Quantum isotope effect on the solubility of a caged molecule in silica: solution key

PROBLEM

A molecular oxidant dissolves from a gas into silica. Two isotopic forms of the molecule, a light one (mass m_l) and a heavy one (mass m_h > m_l), are compared at the same temperature T. Find the ratio of their solubilities to leading order at high temperature, show which form dissolves more, and evaluate the ratio for ¹⁶O₂ and ¹⁸O₂ as dissolved molecules in a model cage at 1000 °C.

PREMISES AND CONVENTIONS

P1. The gas is ideal and in equilibrium with the silica. The solubility S is the number density c_s of dissolved molecules divided by the number density c_g in the gas, in the limit of low gas density.

P2. The silica offers N_s equivalent cages per unit volume. A cage holds no molecule or one, and different cages are independent.

P3. In a cage the centre of mass of the molecule moves in the isotropic harmonic potential

W(r) = U₀ + κr²/2,

where r is the distance from the cage centre. The cage is rigid, so the mass that moves is the mass m of the molecule. The zero of energy is a molecule at rest in the gas. The values of N_s, U₀ and κ are the same for both isotopic forms.

P4. Rotation, internal vibration, electronic state and nuclear spin are separable from the translation and have the same energy levels in the cage as in the gas. They contribute a factor z(T) to the partition function of one molecule. This factor may differ between the isotopic forms, but for each form it is the same in both phases.

P5. Translation is treated by quantum mechanics in both phases, and the gas occupies a macroscopic volume.

Notation: k is the Boltzmann constant, h the Planck constant and ħ = h/(2π). The ordinary frequency of the cage oscillator is ν = √(κ/m)/(2π). The reduced quantum is u = hν/(kT), and x = u/2. Subscripts l and h on m, ν, u, x and S denote the light and the heavy form. The mass ratio is r_m = m_l/m_h, which is less than 1. High temperature means small u_l.

SOLUTION

Part (a). Solubility in terms of partition functions

Let μ be the chemical potential of the molecule and λ = exp(μ/kT). Equilibrium makes μ, and therefore λ, equal in the two phases.

Let q be the partition function of one molecule in a cage. By P2 the grand partition function of one cage has two terms, 1 + λq. The mean occupation is the weight of the occupied state:

θ = λq/(1 + λq).

The density of dissolved molecules is c_s = N_s θ.

Let gV be the partition function of one molecule in a gas of volume V. At low density the molecules are counted with Boltzmann statistics, and the grand partition function of the gas is

Ξ = Σ_j (λgV)^j/j! = exp(λgV), j = 0, 1, 2, ...

The mean number of molecules is λ ∂(ln Ξ)/∂λ = λgV, so c_g = λg.

Dividing the two densities gives c_s/c_g = N_s q/[g(1 + λq)]. Low gas density means λ → 0, and therefore

S = N_s q/g. (1)

Part (b). Partition function of the gas

Take a cubic box of side L. For motion along one edge the energy levels are h²n²/(8mL²) with n = 1, 2, 3, ... With a = h²/(8mL²kT), the partition function for this direction is

Q₁ = Σ exp(−an²), n = 1, 2, 3, ...

The function exp(−an²) decreases with n and does not exceed 1. Comparing the sum with the area under the curve gives

∫₀^∞ exp(−an²) dn − 1 ≤ Q₁ ≤ ∫₀^∞ exp(−an²) dn.

The integral equals (1/2)√(π/a) = L√(2πmkT)/h. It grows in proportion to L, while the difference between the bounds stays at 1. For a macroscopic box, taken as the limit L → ∞, it follows that

Q₁/L → 1/Λ, with Λ = h/√(2πmkT).

The three directions multiply, and the internal factor z multiplies the result:

g = z/Λ³. (2)

Part (c). Partition function of the cage

The isotropic harmonic potential separates into three equal one-dimensional oscillators. Each has the levels hν(n + 1/2) with n = 0, 1, 2, ... Its partition function is a geometric series with the ratio exp(−u), which is less than 1:

Σ exp[−u(n + 1/2)] = exp(−u/2)/[1 − exp(−u)] = 1/[2 sinh(u/2)].

The last step follows on multiplying numerator and denominator by exp(u/2). With the three directions, the potential at the cage centre and the internal factor,

q = z exp(−U₀/kT)/[2 sinh(u/2)]³. (3)

Part (d). Classical solubility and quantum factor

Insert (2) and (3) into (1). The internal factor z cancels:

S = N_s exp(−U₀/kT) {Λ/[2 sinh(u/2)]}³. (4)

Write the quantity in braces as a product:

Λ/[2 sinh(u/2)] = (Λ/u) × (u/2)/sinh(u/2).

The first factor is found from the definitions of Λ and u:

Λ/u = [h/√(2πmkT)] × [2πkT/h] × √(m/κ) = √(2πkT/κ).

Both h and m have cancelled. With x = u/2, equation (4) becomes

S = S_cl F(x), (5)

S_cl = N_s exp(−U₀/kT) (2πkT/κ)^(3/2), (6)

F(x) = (x/sinh x)³. (7)

To identify S_cl, evaluate the cage classically. The integral over momentum, divided by h³, gives 1/Λ³. The integral over position gives

∫₀^∞ 4πr² exp[−W(r)/kT] dr = exp(−U₀/kT) (2πkT/κ)^(3/2).

The momentum factor 1/Λ³ also stands in the gas partition function (2) and cancels in the ratio q/g. What remains is equation (6), so S_cl is the classical solubility. It contains no mass. Under the stated premises classical statistics therefore gives no isotope effect, and the whole effect lies in F.

Part (e). Ratio to leading order

By P3 the classical factor S_cl is the same for the two isotopic forms. Equation (5) then gives

ρ = S_l/S_h = F(x_l)/F(x_h). (8)

For small x the series of the hyperbolic sine is sinh x = x + x³/6 + O(x⁵). Hence

x/sinh x = 1 − x²/6 + O(x⁴),

F(x) = 1 − x²/2 + O(x⁴) = 1 − u²/8 + O(u⁴). (9)

There is no term linear in u, although the zero-point energy of each oscillator is linear in hν. The cancellation can be followed in one dimension. The zero-point factor is

exp(−u/2) = 1 − u/2 + u²/8 + O(u³),

and the sum over excitations, divided by its classical value 1/u, is

u/[1 − exp(−u)] = 1 + u/2 + u²/12 + O(u⁴).

In the product the linear terms cancel. The quadratic terms add to 1/8 + 1/12 − 1/4 = −1/24. Three directions give −3/24 = −1/8, in agreement with (9).

Now form the ratio. Since 1/F(x_h) = 1 + u_h²/8 + O(u_h⁴),

ρ = 1 − (u_l² − u_h²)/8 + O(u_l⁴).

The force constant is common to both forms and ν is proportional to 1/√m, so u_h² = r_m u_l². This gives the required result:

S_l/S_h = 1 − (1/8)(hν_l/kT)²(1 − m_l/m_h) + O(u_l⁴). (10)

The correction is negative because m_l < m_h. To this order the heavier form has the larger solubility.

The dependence on force constant and mass becomes explicit with u² = ħ²κ/[m(kT)²]:

1 − S_l/S_h ≈ [ħ²κ/(8(kT)²)] (1/m_l − 1/m_h). (11)

At fixed κ the leading effect falls as 1/T² and is proportional to the stiffness of the cage.

The sign can also be read from the free energy. The quantum factor adds −kT ln F = (hν)²/(8kT), to leading order, to the free energy of a molecule in the cage. This addition is larger for the light form, whose frequency is higher. In the macroscopic gas volume the translational partition function has the classical form (2), so there is no matching addition in the gas. The light form is therefore disfavoured in the cage.

Part (f). Sign at any temperature, and a bound on the remainder

Differentiate the logarithm of (7):

d(ln F)/dx = −3(coth x − 1/x).

Integrating from x_h to x_l gives

ln ρ = −3 ∫ (coth x − 1/x) dx, from x_h to x_l. (12)

The partial-fraction expansion of the hyperbolic cotangent, valid for real x > 0, is

coth x − 1/x = Σ 2x/(x² + n²π²), n = 1, 2, 3, ...

Every term is positive, and x_l > x_h. Hence ln ρ < 0 and S_l < S_h at every temperature within the premises.

For a bound, set y = x²/(n²π²) in each term. Since 1 − y < 1/(1 + y) < 1 for y > 0, each term lies between (2x/(n²π²))(1 − y) and 2x/(n²π²). The sums Σ 1/n² = π²/6 and Σ 1/n⁴ = π⁴/90 then give

x/3 − x³/45 < coth x − 1/x < x/3. (13)

Insert (13) into (12) and define

D = (x_l² − x_h²)/2 = (u_l²/8)(1 − r_m),

B = (x_l⁴ − x_h⁴)/60.

The integration yields

−D < ln ρ < −D + B. (14)

The quantity D is the leading correction in (10). The left inequality gives ρ > exp(−D) > 1 − D.

For the right inequality, take u_l < 1. Then B/D = (x_l² + x_h²)/30 < 1, so D − B is positive and smaller than D. For positive s, exp(−s) < 1 − s + s²/2. With s = D − B,

ρ < 1 − D + B + (D − B)²/2 < 1 − D + B + D²/2.

Together,

0 < ρ − (1 − D) < B + D²/2, for u_l < 1. (15)

The leading formula thus lies below the full ratio of the model, by less than B + D²/2. This bound is of fourth order in u_l, which confirms the order of the remainder in (10).

Part (g). ¹⁶O₂ and ¹⁸O₂ at 1000 °C

Premises P1 to P5 are applied to intact ¹⁶O₂ and ¹⁸O₂ molecules. Rotation and internal vibration cancel by P4, so the isotope effect of the model comes from translation in the cage.

The temperature is T = (1000 + 273.15) K = 1273.15 K. The given atomic masses are 15.994915 amu for ¹⁶O and 17.999160 amu for ¹⁸O. The molecular masses follow by addition:

m_l = 2 m(¹⁶O) = 31.9898 amu,

m_h = 2 m(¹⁸O) = 35.9983 amu,

r_m = m_l/m_h = 0.88865.

The force constant of the cage is an assumed parameter of the model, κ = 3 eV/Å². The numbers below are therefore results for this model cage.

The frequency of the light molecule is

ν_l = √(κ/m_l)/(2π) = 4.79 × 10¹² s⁻¹.

The energy quantum is hν_l = 19.8 meV, and the thermal energy is kT = 110 meV. Their ratio is

u_l = hν_l/(kT) = 0.1805.

This satisfies u_l < 1, the condition for the bound (15). For the heavy molecule u_h = u_l√r_m = 0.1701.

The leading correction is

D = (1/8) × (0.1805)² × (1 − 0.88865) = 4.53 × 10⁻⁴.

Equation (10) gives

S(¹⁶O₂)/S(¹⁸O₂) ≈ 1 − D = 0.9995467.

For comparison, equation (7) gives the quantum factors of the two molecules without expansion:

F(¹⁶O₂) = 0.9959383,

F(¹⁸O₂) = 0.9963897.

Their quotient is the full ratio of the model, 0.9995470. It exceeds the leading result by 3.3 × 10⁻⁷, which is below the bound B + D²/2 = 3.4 × 10⁻⁷ from (15).

The leading correction u_l²(1 − r_m)/8 is compared with the full value of 1 − S_l/S_h from (7) and (8) as u_l varies, with the mass ratio held at r_m = 0.88865. The two curves run together at small u_l, where the vertical line marks the model cage at 1000 °C. Towards larger u_l, that is, for a colder or stiffer cage, they separate, and the leading formula overestimates the isotope effect.

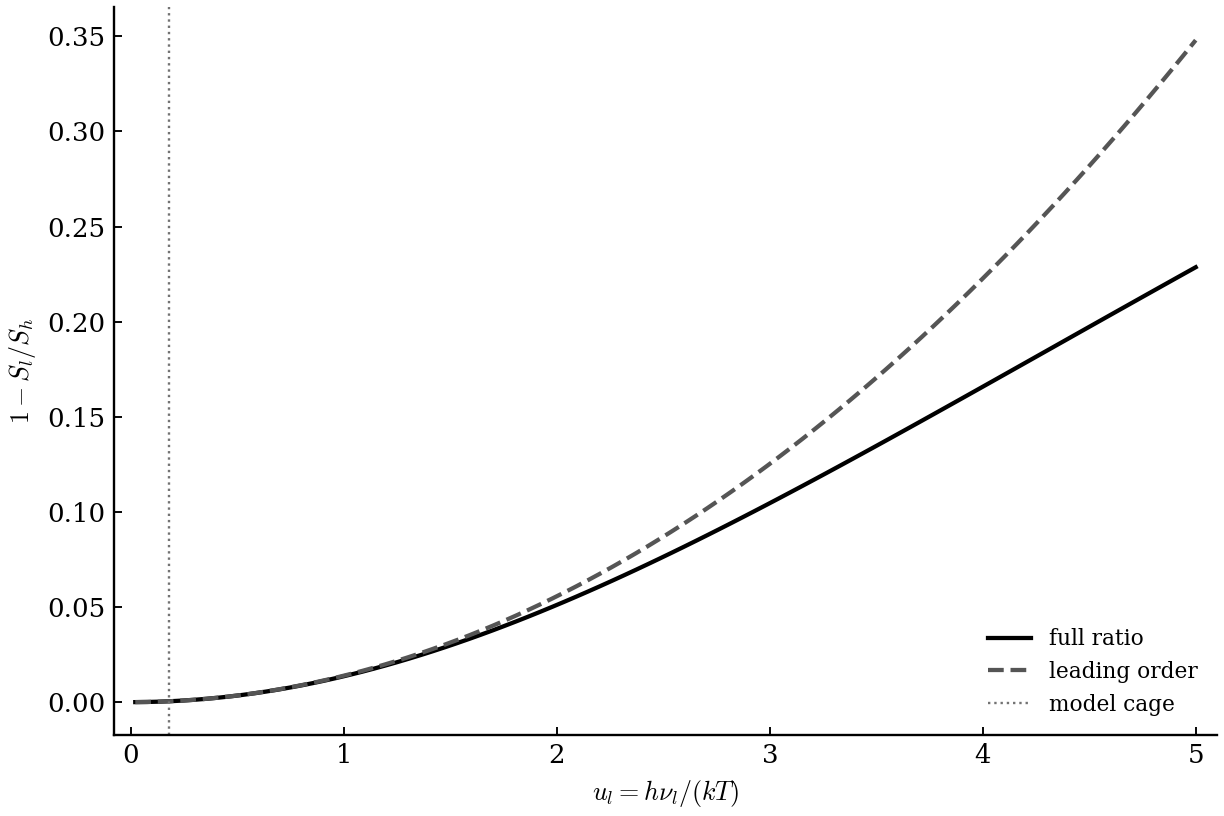

ANSWER

S_l/S_h = 1 − (1/8)(hν_l/kT)²(1 − m_l/m_h) to leading order at high temperature.

For the model cage at 1000 °C the ratio S(¹⁶O₂)/S(¹⁸O₂) is 0.99955. In this model the solubility of ¹⁸O₂ is higher than that of ¹⁶O₂ by 0.0453 %.